\section*{The linear Stark effect of Epstein and Schwarzschild: comments on each step}

\paragraph{At the Hamiltonian: which mass and which charge.}
An electron (mass $m_e$, charge $-e$) and a point nucleus (mass $M$, charge $Ze$) move nonrelativistically, without spin or radiation, in a static uniform field $F\hat{\mathbf z}$ with $F>0$. Units are SI. Let $\mathbf r=\mathbf r_e-\mathbf r_N$ and let $z_c$ be the height of the centre of mass. The energy in the field is $eFz_e-ZeFz_N=(1-Z)eFz_c+qFz$, so the centre of mass separates and the relative motion obeys
\begin{equation}\label{eq:H}
H=\frac{p^2}{2\mu}-\frac{k}{r}+fz,\qquad k=\frac{Ze^2}{4\pi\varepsilon_0},\qquad f=qF,
\end{equation}
with
\begin{equation}
\mu=\frac{m_eM}{m_e+M},\qquad q=e\,\frac{M+Zm_e}{M+m_e}.
\end{equation}
The charge $q$ equals $e$ for $Z=1$, and for any $Z$ in the limit $M\to\infty$.

\paragraph{At the quantum rule: what is postulated.}
In coordinates $x_i$ that separate the Hamilton--Jacobi equation with the field present, the allowed motions are those with
\begin{equation}\label{eq:rule}
I_i=\frac{1}{2\pi}\oint p_i\,dx_i=n_i\hbar
\end{equation}
and integer $n_i$. We treat bounded motion of energy $E<0$, to first order in $f$. We also require a nonzero angular momentum about the field axis, which keeps the electron away from the nucleus.

\paragraph{At the coordinates: why parabolic ones separate.}
Put $\xi=r+z$ and $\eta=r-z$, and keep the azimuth $\varphi$. Then $r=(\xi+\eta)/2$, $z=(\xi-\eta)/2$, and the distance from the axis is $\sqrt{\xi\eta}$. The mixed terms in the line element cancel:
\begin{equation}
ds^2=\frac{\xi+\eta}{4}\left(\frac{d\xi^2}{\xi}+\frac{d\eta^2}{\eta}\right)+\xi\eta\,d\varphi^2 .
\end{equation}
In orthogonal coordinates the kinetic energy contains each squared momentum divided by its metric coefficient, so
\begin{equation}
H=\frac{2(\xi p_\xi^2+\eta p_\eta^2)}{\mu(\xi+\eta)}+\frac{p_\varphi^2}{2\mu\xi\eta}-\frac{2k}{\xi+\eta}+\frac f2(\xi-\eta).
\end{equation}
The azimuth is cyclic. Hence $p_\varphi=L_z$ is constant, and with the circuit taken along the motion $I_3=|L_z|$.

Insert the characteristic function $W=W_1(\xi)+W_2(\eta)+p_\varphi\varphi$, with $p_\xi=W_1'$ and $p_\eta=W_2'$, into $H=E$ and multiply by $(\xi+\eta)/2$. This factor makes the Coulomb term a constant and turns the field term into $f(\xi^2-\eta^2)/4$:
\begin{equation}
\left[\frac{\xi p_\xi^2}{\mu}+\frac{I_3^2}{4\mu\xi}-\frac{E\xi}{2}+\frac{f\xi^2}{4}\right]
+\left[\frac{\eta p_\eta^2}{\mu}+\frac{I_3^2}{4\mu\eta}-\frac{E\eta}{2}-\frac{f\eta^2}{4}\right]=k .
\end{equation}
The brackets depend on different variables and have a constant sum, so they are constants $k_1$ and $k_2$ with $k_1+k_2=k$. Define $\kappa=\sqrt{-\mu E/2}$ and $b_i=\mu k_i$. Both momenta then have the form
\begin{equation}\label{eq:p}
p_i^2=-\kappa^2+\frac{b_i}{u}-\frac{I_3^2}{4u^2}-\sigma_i\frac{\mu f u}{4},
\end{equation}
where $u=\xi$, $\sigma_1=+1$ for $i=1$, and $u=\eta$, $\sigma_2=-1$ for $i=2$.

\paragraph{At the closed path: which turning points.}
For $f>0$, $p_\eta^2$ becomes positive again at large $\eta$, where the motion is unbounded. The bounded motion lies between the two zeros $u_-$ and $u_+$ that remain finite as $f\to0$. A circuit covers this interval twice, so
\begin{equation}\label{eq:action}
I_i=\frac1\pi\int_{u_-}^{u_+}p_i\,du ,\qquad p_i\ge0 .
\end{equation}

\paragraph{At the action integral: the term without field.}
For $f=0$, completing the square gives $u^2p_i^2=\kappa^2[d^2-(u-c)^2]$, where
\begin{equation}
c=\frac{b_i}{2\kappa^2},\qquad d^2=c^2-\frac{I_3^2}{4\kappa^2}.
\end{equation}
Substitute $u=c+d\cos\theta$, so that $up_i=\kappa d\sin\theta$, and use $d^2\sin^2\theta=2cu-u^2-(c^2-d^2)$. Over $0\le\theta\le\pi$ the mean of $u$ is $c$ and the mean of $1/u$ is $(c^2-d^2)^{-1/2}$. Therefore
\begin{equation}
I_i^{(0)}=\frac\kappa\pi\int_0^\pi\frac{d^2\sin^2\theta}{u}\,d\theta
=\kappa\left(c-\sqrt{c^2-d^2}\right)=\frac{b_i}{2\kappa}-\frac{I_3}{2}.
\end{equation}

\paragraph{At the expansion: why the moving limits drop out.}
Differentiate \eqref{eq:action} with respect to $f$ at fixed $\kappa$, $b_i$ and $I_3$. The turning points move, but the integrand vanishes there, so they contribute nothing. From \eqref{eq:p}, $\partial p_i/\partial f=-\sigma_i\mu u/(8p_i)$, whose inverse square-root singularities at the ends are integrable. The same substitution gives, at $f=0$,
\begin{equation}
\frac{\partial I_i}{\partial f}=-\frac{\sigma_i\mu}{8\pi\kappa}\int_0^\pi(c+d\cos\theta)^2\,d\theta
=-\frac{\sigma_i\mu}{8\kappa}\left(c^2+\frac{d^2}{2}\right).
\end{equation}
Inserting $c$ and $d$, we have to first order
\begin{equation}\label{eq:Ii}
I_i=\frac{b_i}{2\kappa}-\frac{I_3}{2}-\frac{\sigma_i\mu f}{64\kappa^3}\left(\frac{3b_i^2}{\kappa^2}-I_3^2\right).
\end{equation}
The case $I_i=0$ is included. There the turning points merge, and a double zero of \eqref{eq:p} requires $b_i=\kappa I_3+\sigma_i\mu fI_3^2/(16\kappa^2)$ to first order, which is also what \eqref{eq:Ii} gives.

\paragraph{At the elimination of the separation constants.}
In the term that already carries $f$, the zeroth-order relation $b_i/\kappa=2I_i+I_3$ suffices. Write $I=I_1+I_2+I_3$ and add the two equations \eqref{eq:Ii}. The constants $b_i$ disappear through $b_1+b_2=\mu k$, and the terms in $I_3^2$ cancel because $\sigma_1=-\sigma_2$. With
\begin{equation}
(2I_1+I_3)^2-(2I_2+I_3)^2=4I(I_1-I_2)
\end{equation}
the sum is
\begin{equation}
I=\frac{\mu k}{2\kappa}-\frac{3\mu f\,I(I_1-I_2)}{16\kappa^3}.
\end{equation}
Now hold the actions fixed and put $\kappa=\kappa_0+\delta\kappa$. The zeroth and first orders give
\begin{equation}
\kappa_0=\frac{\mu k}{2I},\qquad \delta\kappa=-\frac{3fI(I_1-I_2)}{8k\kappa_0}.
\end{equation}
Since $E=-2\kappa^2/\mu$, the energy changes by $-4\kappa_0\,\delta\kappa/\mu$, and
\begin{equation}\label{eq:EI}
E=-\frac{\mu k^2}{2I^2}+\frac{3f\,I(I_1-I_2)}{2\mu k}.
\end{equation}

\paragraph{At the result: quantum numbers and the small parameter.}
Apply \eqref{eq:rule} with $n_1,n_2\ge0$ and $n_3\ge1$, and set $n=n_1+n_2+n_3$. With the Bohr radius $a_0=4\pi\varepsilon_0\hbar^2/(m_ee^2)$, define
\begin{equation}
a=\frac{\hbar^2}{\mu k}=\frac{a_0}{Z}\,\frac{m_e}{\mu}.
\end{equation}
The first term of \eqref{eq:EI} is the Bohr energy $E_n=-k/(2n^2a)$. The second is the Epstein--Schwarzschild shift
\begin{equation}\label{eq:stark}
\boxed{\;\Delta E=\frac32\,n\,(n_1-n_2)\,\frac{qFa_0}{Z}\,\frac{m_e}{\mu}\;}
\end{equation}
At fixed $n$ and $n_3$, the difference $n_1-n_2$ runs from $-(n-n_3)$ to $n-n_3$ in steps of two. Taking all $n_3$ together, it takes every integer value from $-(n-1)$ to $n-1$, so the level splits into $2n-1$ equidistant components.

If lengths are measured in $n^2a$, actions in $n\hbar$ and energies in $k/(n^2a)$, the Hamiltonian \eqref{eq:H} retains a single parameter,
\begin{equation}
\lambda=\frac{fn^4a^2}{k}.
\end{equation}
It is the ratio of the applied force to the Coulomb force at the distance $n^2a$. The premise of a weak field means $\lambda\ll1$.

\paragraph{At the linearity: the orbit has a dipole moment.}
For $f=0$ the angular momentum $\mathbf L=\mathbf r\times\mathbf p$ and the Runge--Lenz vector
\begin{equation}
\mathbf A=\frac{\mathbf p\times\mathbf L}{\mu k}-\frac{\mathbf r}{r}
\end{equation}
are conserved. The vector $\mathbf A$ points to the pericentre, and its length $A$ is the eccentricity. The Kepler ellipse has semi-major axis $a_n=I^2/(\mu k)=n^2a$, angular frequency $\omega_K=\mu k^2/I^3$ and $L^2=I^2(1-A^2)$. In terms of the eccentric anomaly $\psi$, the coordinate along $\mathbf A$ is $a_n(\cos\psi-A)$, and the fraction of the period spent in $d\psi$ is $(1-A\cos\psi)\,d\psi/2\pi$. The transverse coordinate averages to zero by symmetry, so the mean over one revolution is
\begin{equation}\label{eq:mean}
\langle\mathbf r\rangle=-\tfrac32\,a_n\mathbf A .
\end{equation}

\paragraph{At the precession: what rotates.}
The applied force $\mathbf g=-f\hat{\mathbf z}$ changes the two vectors at the rates
\begin{equation}
\dot{\mathbf L}=\mathbf r\times\mathbf g,\qquad
\mu k\,\dot{\mathbf A}=\mathbf g\times\mathbf L+\mathbf r\,(\mathbf p\cdot\mathbf g)-\mathbf g\,(\mathbf p\cdot\mathbf r).
\end{equation}
To first order in $\lambda$, the slow motion follows by averaging these rates over the unperturbed ellipse. The mean work of $\mathbf g$ vanishes, so $a_n$ stays constant.

Time derivatives of periodic quantities average to zero. Applied to $r^2$ and to $\mathbf r(\mathbf r\cdot\mathbf g)$, this gives $\langle\mathbf p\cdot\mathbf r\rangle=0$ and $\langle\mathbf r(\mathbf p\cdot\mathbf g)\rangle=-\langle\mathbf p(\mathbf r\cdot\mathbf g)\rangle$. Because $\mathbf g\times\mathbf L=\mathbf r(\mathbf p\cdot\mathbf g)-\mathbf p(\mathbf r\cdot\mathbf g)$, it follows that $\langle\mathbf r(\mathbf p\cdot\mathbf g)\rangle=\frac12\mathbf g\times\mathbf L$ and hence $\mu k\langle\dot{\mathbf A}\rangle=\frac32\mathbf g\times\mathbf L$. With \eqref{eq:mean} and $\mathbf K=I\mathbf A$, the averaged equations are
\begin{equation}\label{eq:sec}
\dot{\mathbf L}=-\omega\,\hat{\mathbf z}\times\mathbf K,\qquad
\dot{\mathbf K}=-\omega\,\hat{\mathbf z}\times\mathbf L,
\end{equation}
where
\begin{equation}\label{eq:omega}
\boxed{\;\omega=\frac{3fI}{2\mu k}=\frac{3nqFa_0}{2Z\hbar}\,\frac{m_e}{\mu}\;}
\end{equation}
The ratio $\omega/\omega_K=3\lambda/2$ confirms that this motion is slow when $\lambda\ll1$.

The combinations $\mathbf J_\pm=(\mathbf L\pm\mathbf K)/2$ decouple \eqref{eq:sec}:
\begin{equation}
\dot{\mathbf J}_\pm=\mp\omega\,\hat{\mathbf z}\times\mathbf J_\pm .
\end{equation}
Both have length $I/2$, since $\mathbf L\cdot\mathbf K=0$ and $L^2+K^2=I^2$. They precess rigidly about the field in opposite senses. Thus $K_z$ is constant, while the transverse part of the Runge--Lenz vector follows
\begin{equation}
\mathbf K_\perp(t)=\mathbf K_\perp(0)\cos\omega t-\hat{\mathbf z}\times\mathbf L(0)\,\sin\omega t .
\end{equation}
Its tip traces an ellipse with angular frequency $\omega$. As $\mathbf K=\mathbf J_+-\mathbf J_-$, the semi-axes are the sum and the absolute difference of the transverse lengths $J_{+\perp}$ and $J_{-\perp}$.

\paragraph{At the link between shift and precession.}
Equations \eqref{eq:stark} and \eqref{eq:omega} combine to $\Delta E=(n_1-n_2)\hbar\omega$. By first-order canonical perturbation theory, the shift at fixed actions is also the mean perturbation, $f\langle z\rangle=-\omega K_z$. Comparison gives
\begin{equation}\label{eq:Kz}
K_z=(n_2-n_1)\hbar,\qquad \langle z\rangle=\tfrac32\,n(n_1-n_2)\,a .
\end{equation}
For $n_1>n_2$ the electron lies on average on the side $z>0$, where its potential energy is raised.

\paragraph{Numerical illustration: high-$l$ orbits of sodium at $n=20$.}
Model the $\mathrm{Na}^+$ core as a rigid, unpolarisable sphere of net charge $+e$ and assumed radius 0.1~nm. By Gauss's law it acts on an outside electron as a point charge, so $Z=1$ and $q=e$. Its mass is the given atomic mass, 22.99~amu, less $m_e$. The following numbers belong to this model.

The field changes $L$ but conserves $L_z$, so we select high angular momentum by taking $n_3=10$. Then $L\ge n_3\hbar$, and to zeroth order in $\lambda$ the pericentre distance $a_n(1-A)$ is at least $n^2a\,(1-\sqrt{1-n_3^2/n^2})$. This bound is 2.84~nm, larger than the core radius, so \eqref{eq:H} applies along the whole orbit.

In a field of 100~V/cm the parameter $\lambda$ is 0.311 percent, and $\hbar\omega$ is 0.0159~meV. The Bohr level at −34.0~meV splits, for this $n_3$, into 11 components spaced by 0.0318~meV. The precession frequency $\omega/2\pi$ is 3.84~GHz, so one cycle lasts 261~ps, or 214 Kepler revolutions.

For the component $n_1=8$, $n_2=2$, equation \eqref{eq:Kz} and $|L_z|=n_3\hbar$ fix the transverse lengths of $\mathbf J_\pm$, and the eccentricity oscillates between 0.355 and 0.845. The mean displacement $\langle z\rangle$ is 9.53~nm, and the level is raised by 0.0953~meV.

Time $t$, counted from a minimum of the eccentricity, runs in the plot over half a precession cycle, 130~ps, after which $A(t)$ repeats; the three components shown share $n=20$, $n_3=10$ and $F=100$~V/cm. The unshifted component $n_1=n_2$ passes from a circle to the bound $\sqrt{1-n_3^2/n^2}=0.866$ and back, while the component $n_1=8$, $n_2=2$ covers a narrower range. In the outermost component, $n_2=0$, one of $\mathbf J_\pm$ lies along the field axis, so the eccentricity stays at 0.707.

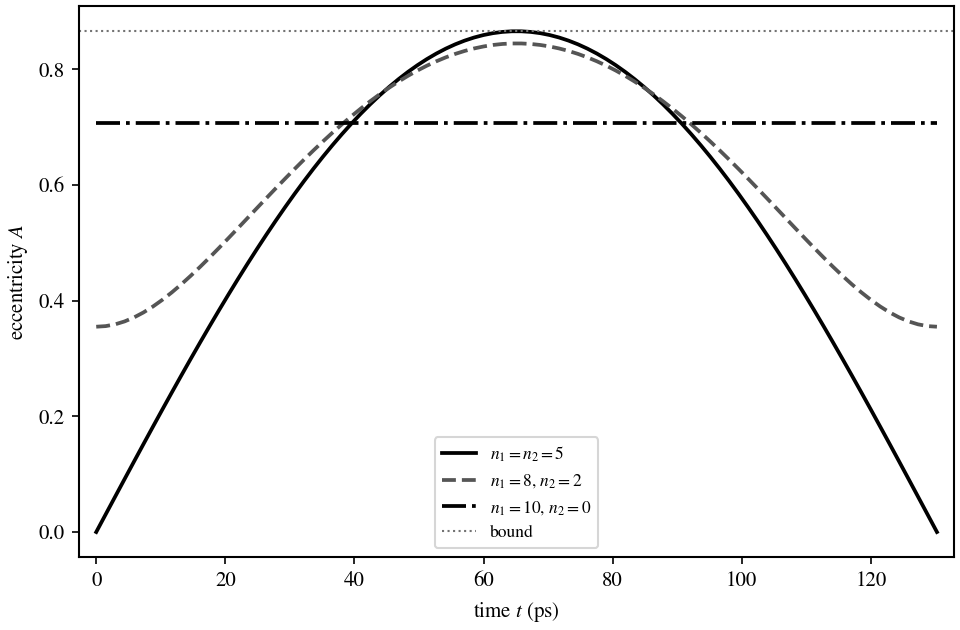

